# Errors during recovery and the optimal timing-error rate

## The result and its premises

I consider a core that runs at a fixed clock frequency, detects its timing errors and repairs them. Its supply $V$ can then be lowered into the range where some operations miss the clock edge. I minimise the mean energy per useful operation under four premises.

1. Each executed operation, useful or spent on repair, costs $CV^2$ with constant $C$. No other energy is counted.
2. An operation exposed to timing errors fails, independently of the others, with probability
$$p(V)=p_{\rm ref}\,e^{-(V-V_{\rm ref})/v}. \tag{1}$$
The onset width $v$ is constant. I use this law at supplies for which $p<1$ and $V>3v$.
3. A failure starts a recovery of $r$ operations, where $r$ is a positive integer. A completed recovery delivers the correct result of the failed operation.
4. The operations of a recovery do not fail.

I call a recovery that obeys premise 4 *protected*. This is the premise I will drop, keeping the other three.

Let $N$ be the mean number of executed operations per useful one, so that $E=CV^2N$. I work with the scaled variables

$$x=\frac{V}{v},\qquad y=rp,$$

for which (1) gives $dy/dx=-y$. For any differentiable $N(y)$,

$$\frac{d\ln E}{dx}=\frac{2}{x}-h(y),\qquad h(y)=\frac{y}{N}\frac{dN}{dy}. \tag{2}$$

The first term is the relative energy that each operation gains as the supply rises. The second is the relative repair work that the same rise removes. A stationary point has $h=2/x$.

With protected recovery $N=1+y$, so $h=y/(1+y)$. Marking the stationary point of this case by the index 0, I find $y_0=2/(x_0-2)$, or

$$p_0=\frac{2v}{r\,(V_0-2v)}. \tag{3}$$

Equations (1) and (3) together fix $V_0$ and $p_0$, and I take the parameters to be such that this point lies in the range of premise 2. The curvature there is

$$\frac{d^2\ln E}{dx^2}=-\frac{2}{x_0^2}+\frac{y_0}{(1+y_0)^2}=\frac{2(x_0-3)}{x_0^2},$$

which is positive for $V_0>3v$. The point is therefore a minimum, and it has a non-zero error rate. Since $1+y_0=x_0/(x_0-2)$, its energy is

$$E_0=Cv^2\,\frac{x_0^3}{x_0-2}. \tag{4}$$

## Where premise 4 enters

Without premise 4, let $M(p)$ be the mean number of operations from the start of a recovery to its completion. Each useful operation is attempted once and needs a recovery with probability $p$, so

$$N=1+p\,M(p). \tag{5}$$

Premise 4 is the step $M=r$. It enters (2) in two places. It sets the value of $N$ in the denominator of $h$. It also sets the slope $dN/dp=M+p\,dM/dp$ in the numerator, where it removes the second term: under premise 4, lowering the supply makes recoveries more frequent without making them longer.

To find the parameter that controls this step, I ask how often a recovery would be hit if its operations were exposed like any others. The probability of at least one failure among $r$ operations is $1-(1-p)^r=y+O(y^2)$. The relevant quantity is thus the product $rp$, and the optimisation itself fixes that product. With

$$\varepsilon=\frac{v}{V_0}=\frac{1}{x_0},$$

equation (3) reads $y_0=2\varepsilon/(1-2\varepsilon)$. A longer recovery lowers $p_0$, but at given $\varepsilon$ it leaves $rp_0$ unchanged. The expansion parameter for dropping premise 4 is therefore $\varepsilon$, which grows both with a broader onset and with a lower supply. The term $-2v$ in the denominator of (3) is itself a relative effect of order $\varepsilon$, so I have to check whether it survives.

## The cost of a recovery that can fail

I replace premise 4 by the following.

4′. Recovery operations run at the same supply and clock as the others, and fail independently with the same probability $p$.

From here on $p$ is the failure probability per executed operation. I also need a rule for what a failure inside a recovery costs. Let $c_j$ be the number of extra operations caused by a single failure at position $j$ of the recovery, when no further failure occurs. That event has probability $p+O(p^2)$. If $M$ has a power series in $p$, then

$$M=r+p\sum_{j=1}^{r}c_j+O(p^2).$$

Inserting this in (5) gives

$$N=1+y+\kappa y^2+O(y^3),\qquad \kappa=\frac{1}{r^2}\sum_{j=1}^{r}c_j. \tag{6}$$

The number $\kappa$ is the cost of a failure inside a recovery, averaged over its position and measured in units of $r$. Protected recovery corresponds to $\kappa=0$. I use two rules as concrete cases.

**Restart.** A failure discards the progress of the recovery, which begins again. A failure at position $j$ wastes $j$ operations, the failed one included. Then $c_j=j$ and

$$\kappa=\frac{r+1}{2r}.$$

**Nested.** A failed recovery operation is treated like any failed operation. It gets a full recovery of its own, after which the interrupted recovery resumes. Then $c_j=r$ and $\kappa=1$.

For $r=1$ the two rules coincide. For larger $r$ the restart value lies between $1/2$ and $1$.

## The first correction

All expansions here are in $\varepsilon$ at fixed $r$. From (6),

$$h=\frac{y+2\kappa y^2+O(y^3)}{1+y+O(y^2)}=y+(2\kappa-1)\,y^2+O(y^3). \tag{7}$$

The term $2\kappa y^2$ comes from the numerator. The change of $N$ in the denominator first appears at order $y^3$. Of the two places where premise 4 entered, the slope is the one that gives the first correction.

Setting $h=2/x$ and inverting the series gives $y=2/x-4(2\kappa-1)/x^2+O(x^{-3})$. At the new optimum $V_*$, with error probability $p_*$, this is

$$p_*=\frac{2v}{rV_*}\left[1+(2-4\kappa)\frac{v}{V_*}+O\!\left(\frac{v^2}{V_*^2}\right)\right]. \tag{8}$$

For $\kappa=0$ this is the expansion of (3). The leading factor $2v/(rV)$ is independent of $\kappa$. The coefficient of the next term changes from $2$ to $2-4\kappa$, so it vanishes at $\kappa=1/2$ and is negative for both of my rules. For $\kappa>1/4$ the coefficient lies closer to $0$ than to $2$. In that range the bare expression $2v/(rV)$ is closer to the optimum, at this order, than the expression with $-2v$ in the denominator.

Equation (8) relates the new error rate to the new supply. To compare with the old optimum on the same error curve (1), I need the displacement

$$s=\frac{V_*-V_0}{v},\qquad \frac{p_*}{p_0}=e^{-s}.$$

I expand the new $\ln E$ about $x_0$. There $2/x_0$ equals the protected value of $h$, so by (2) and (7) the new slope is

$$\left.\frac{d\ln E}{dx}\right|_{x_0}=-2\kappa y_0^2+O(y_0^3)=-8\kappa\varepsilon^2+O(\varepsilon^3).$$

The curvature is $-2/x_0^2+y_0\,h'(y_0)=2\varepsilon+O(\varepsilon^2)$. The third derivative is also of order $\varepsilon$, so it affects a displacement of order $\varepsilon$ at order $\varepsilon^2$. Dividing minus the slope by the curvature gives $s=4\kappa\varepsilon+O(\varepsilon^2)$. To leading order, then,

$$V_*-V_0=4\kappa\,\frac{v^2}{V_0},\qquad \frac{p_*-p_0}{p_0}=-4\kappa\,\frac{v}{V_0}. \tag{9}$$

This is the first correction: the best supply moves up and the best error rate moves down.

Two energy differences follow from the same expansion. The first is the penalty for staying at $V_0$ when recoveries can fail. It is the squared slope divided by twice the curvature:

$$\frac{E(V_0)-E_*}{E_*}=16\kappa^2\varepsilon^3+O(\varepsilon^4), \tag{10}$$

where $E(V_0)$ and the new minimum $E_*$ are both evaluated under premise 4′.

The second is the rise of the minimum itself. At the fixed supply $V_0$, dropping premise 4 raises $\ln E$ by $\kappa y_0^2+O(y_0^3)$. Moving to $V_*$ recovers the amount (10), which is of higher order, so

$$\frac{E_*-E_0}{E_0}=4\kappa\varepsilon^2+O(\varepsilon^3). \tag{11}$$

The assumption thus affects the optimal error rate at order $\varepsilon$, the minimum energy at order $\varepsilon^2$, and the energy lost by keeping the old supply at order $\varepsilon^3$.

## Closed forms for the two rules

To measure what (9)–(11) leave out, I solve both rules without expanding.

Under the restart rule a recovery ends after $r$ consecutive clean operations. Let $M_k$ be the mean number of operations needed to reach $k$ consecutive clean ones, with $M_0=0$. To reach $k$, the core first reaches $k-1$ and then executes one more operation. With probability $p$ that operation fails and the count starts afresh. Hence

$$M_k=M_{k-1}+1+pM_k,\qquad\text{or}\qquad M_k=\frac{M_{k-1}+1}{1-p}.$$

Iterating gives a geometric sum,

$$M=M_r=\sum_{j=1}^{r}(1-p)^{-j}=\frac{(1-p)^{-r}-1}{p},$$

and (5) becomes $N=(1-p)^{-r}$.

Under the nested rule I count by generations. The first attempt is generation 0. Each operation of one generation produces on average $rp=y$ operations of the next, so generation $n$ has mean size $y^n$. The sum is $N=1/(1-y)$ for $y<1$, and it diverges for $y\ge1$.

The protected case and these two belong to one family:

$$N=(1-ay)^{-1/a},\qquad a=\begin{cases}-1&\text{protected},\\ 1/r&\text{restart},\\ 1&\text{nested},\end{cases} \tag{12}$$

defined for $ay<1$. Its expansion is $1+y+\tfrac12(1+a)y^2+\dots$, so $\kappa=(1+a)/2$. This reproduces the values of $\kappa$ that I obtained by counting single failures.

For this family $h=y/(1-ay)$, and (2) becomes

$$\frac{d\ln E}{dx}=\frac{2-(x+2a)\,y}{x\,(1-ay)}.$$

The numerator vanishes at $y=2/(x+2a)$, that is,

$$p_*=\frac{2v}{r\,(V_*+2av)}. \tag{13}$$

The $-2v$ of (3) is replaced by $+2v/r$ under the restart rule and by $+2v$ under the nested rule.

The product $(x+2a)\,y$ is proportional to $(x+2a)e^{-x}$, which decreases for $x>1-2a$. For all three values of $a$ this includes the whole range $x>3$. The slope therefore changes sign at most once in that range, from negative to positive, and a solution of (13) is the lowest energy in the range.

To find the displacement, I put $x=x_0+s$ and $y=y_0e^{-s}$ into $y=2/(x+2a)$. With $y_0=2/(x_0-2)$ and $2(1+a)=4\kappa$, this gives

$$(x_0-2)\,(e^s-1)-s=4\kappa. \tag{14}$$

For $x_0>3$ the left side starts from zero at $s=0$ and increases without bound, so there is one positive root. Dropping the term $-s$ gives a lower bound on it, and using $e^s-1>s$ gives an upper bound:

$$\ln\!\left(1+\frac{4\kappa}{x_0-2}\right)<s<\frac{4\kappa}{x_0-3}. \tag{15}$$

For these two rules the direction of the shift in (9) therefore holds at any $x_0>3$.

Equation (14) also gives the next term. I multiply it by $\varepsilon$ and insert $s=s_1\varepsilon+s_2\varepsilon^2+\dots$. The first order gives $s_1=4\kappa$, in agreement with (9). The second gives $s_2+s_1^2/2-3s_1=0$, so $s_2=4\kappa(3-2\kappa)$. Expanding $e^{-s}$,

$$\frac{p_*-p_0}{p_0}=-4\kappa\varepsilon+4\kappa(4\kappa-3)\,\varepsilon^2+O(\varepsilon^3). \tag{16}$$

The second-order coefficient belongs to the family (12), since it involves the cubic term of $N$.

## Size in a near-threshold core with a broad onset

I take a model core whose parameters are all assumed, so the numbers below are the model's. The onset width is $v$ = 25 mV, which means that the error probability changes tenfold over 57.6 mV. The error curve is anchored at $p_{\rm ref}$ = 0.0001 for $V_{\rm ref}$ = 0.62 V. A recovery takes $r$ = 10 operations, and the switched capacitance is $C$ = 20 pF. An assumed threshold voltage of 0.4 V places the operating point and enters none of the formulas.

Solving (1) and (3) gives $V_0$ = 502.4 mV, which is 102 mV above threshold, and $\varepsilon$ = 0.0498. The error probability there is 1.11 %. If recovery operations are exposed at this supply, 10.5 % of the recoveries meet at least one further failure.

The three optima follow from (12)–(14):

| Recovery | $\kappa$ | Best supply (mV) | Error probability (%) | $N$ | Energy (pJ) |
|---|---|---|---|---|---|
| Protected | 0 | 502.4 | 1.105 | 1.111 | 5.605 |
| Restart | 0.55 | 505.4 | 0.980 | 1.103 | 5.637 |
| Nested | 1 | 507.6 | 0.897 | 1.099 | 5.661 |

Under both rules $N$ at the optimum is smaller than in the protected case, although each recovery is longer on average. The rise in supply removes more repair work than the failures inside recoveries add, and the higher minimum energy comes from the factor $V^2$.

Why does the best supply move up when recoveries can fail? I plot $E=CV^2N$ against the supply for the three cases of (12), all on the same error curve with $v$ = 25 mV, $r$ = 10 and $C$ = 20 pF. The curves nearly coincide at high supply, where failures are rare, but failures inside recoveries steepen the low-supply side and so push the minimum from 502.4 mV to 505.4 mV under restart and to 507.6 mV under nested recovery.

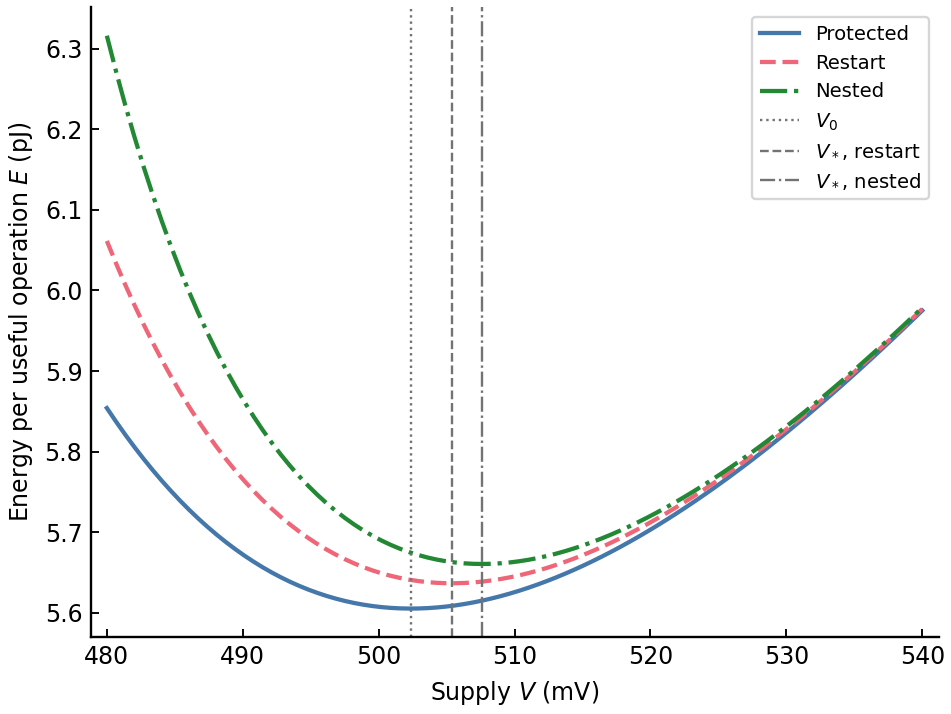

Next I set the leading terms (9)–(11) beside the full solutions:

| Quantity | Restart, leading | Restart, full | Nested, leading | Nested, full |
|---|---|---|---|---|
| $V_*-V_0$ (mV) | 2.74 | 3.02 | 4.98 | 5.23 |
| $(p_*-p_0)/p_0$ (%) | −10.9 | −11.4 | −19.9 | −18.9 |
| $(E_*-E_0)/E_0$ (%) | 0.545 | 0.560 | 0.991 | 0.987 |
| $(E(V_0)-E_*)/E_*$ (%) | 0.0596 | 0.0723 | 0.197 | 0.248 |

The first correction to the error rate is within a tenth of the full change under both rules. Including the second term of (16) gives −11.4 % for restart and −18.9 % for nested recovery, each within a hundredth of the full change. The leading term (10) underestimates the penalty for keeping the old supply, but the full penalty is still below one per cent under both rules.

For a scale on the energies, I compare each optimum with operation at $V_{\rm ref}$ under the same recovery rule. The saving is 27.2 % with protected recovery, 26.8 % with restart and 26.4 % with nested recovery.

I can now put a size on the fate of the term $-2v$. Evaluated at the restart optimum $V_*$, the expression $2v/[r(V-2v)]$ exceeds the optimal error probability by 12.1 %, while the bare $2v/(rV)$ exceeds it by 0.989 %. At the nested optimum the two excesses are 21.9 % and 9.85 %. In both cases the bare expression is the closer one, as (8) predicts for $\kappa>1/4$.

### Dependence on the onset width

To isolate the effect of the width, I take three further assumed values of $v$ and readjust $p_{\rm ref}$ for each so that $V_0$ stays where it is. The last four columns give $(p_*-p_0)/p_0$ in per cent, from (9) and from (14).

| $v$ (mV) | $\varepsilon$ | Restart, leading | Restart, full | Nested, leading | Nested, full |
|---|---|---|---|---|---|
| 5 | 0.00995 | −2.19 | −2.21 | −3.98 | −3.94 |
| 10 | 0.0199 | −4.38 | −4.45 | −7.96 | −7.80 |
| 25 | 0.0498 | −10.9 | −11.4 | −19.9 | −18.9 |
| 50 | 0.0995 | −21.9 | −23.5 | −39.8 | −35.6 |

For the narrowest onset the correction is below a twentieth under both rules. For the broadest it exceeds a fifth under restart and a third under nested recovery.

### Dependence on the recovery length

Returning to the original error curve, I lengthen the recovery to an assumed $r$ = 100. The protected optimum moves to 563.1 mV, and its error probability falls by more than a factor of ten, to 0.0975 %. The restart correction to that probability is −9.36 %, which is more than three quarters of its size at $r$ = 10. A small $p_0$ thus does not by itself justify premise 4. By (9), the recovery length acts on the first correction through $\kappa$ and through $V_0$, and $V_0$ rises by about $v$ for each factor $e$ in $r$.

## What protection is worth

Equation (11) also tells me how much I may pay to make premise 4 true. Suppose that protection raises the energy of a recovery from $r$ to $r(1+\eta)$ operation energies, where this cost need not be an integer.

Along the protected optimum, (1) and (3) give $\ln r=x_0-\ln(x_0-2)+\text{const}$. Combining this with (4),

$$\frac{d\ln E_0}{d\ln r}=\frac{3/x_0-1/(x_0-2)}{1-1/(x_0-2)}=\frac{2}{x_0}=2\varepsilon.$$

To first order in $\eta$, protection raises the minimum energy by the fraction $2\varepsilon\eta$. Leaving the recovery exposed raises it by $4\kappa\varepsilon^2$. The two are equal at

$$\eta_{\rm b}=2\kappa\varepsilon+O(\varepsilon^2), \tag{17}$$

and protection lowers the energy when $\eta<\eta_{\rm b}$.

For the full value I solve $Cv^2x_{\rm b}^3/(x_{\rm b}-2)=E_*$ for the scaled supply $x_{\rm b}>3$ of a protected core with the same minimum energy. Equation (3) then gives $1+\eta_{\rm b}=2/[(x_{\rm b}-2)\,r\,p(vx_{\rm b})]$. In the model core the break-even overhead against restart is 5.78 %, where (17) gives 5.47 %. Against nested recovery it is 10.4 %, where (17) gives 9.95 %.

Under premises 1–3 and 4′, with either rule, the best supply keeps a non-zero error rate, given by (13). In the model core that rate is lower than the protected value (3) by 11.4 % for restart and by 18.9 % for nested recovery, and it is reached by raising the supply by 3.02 mV and 5.23 mV respectively.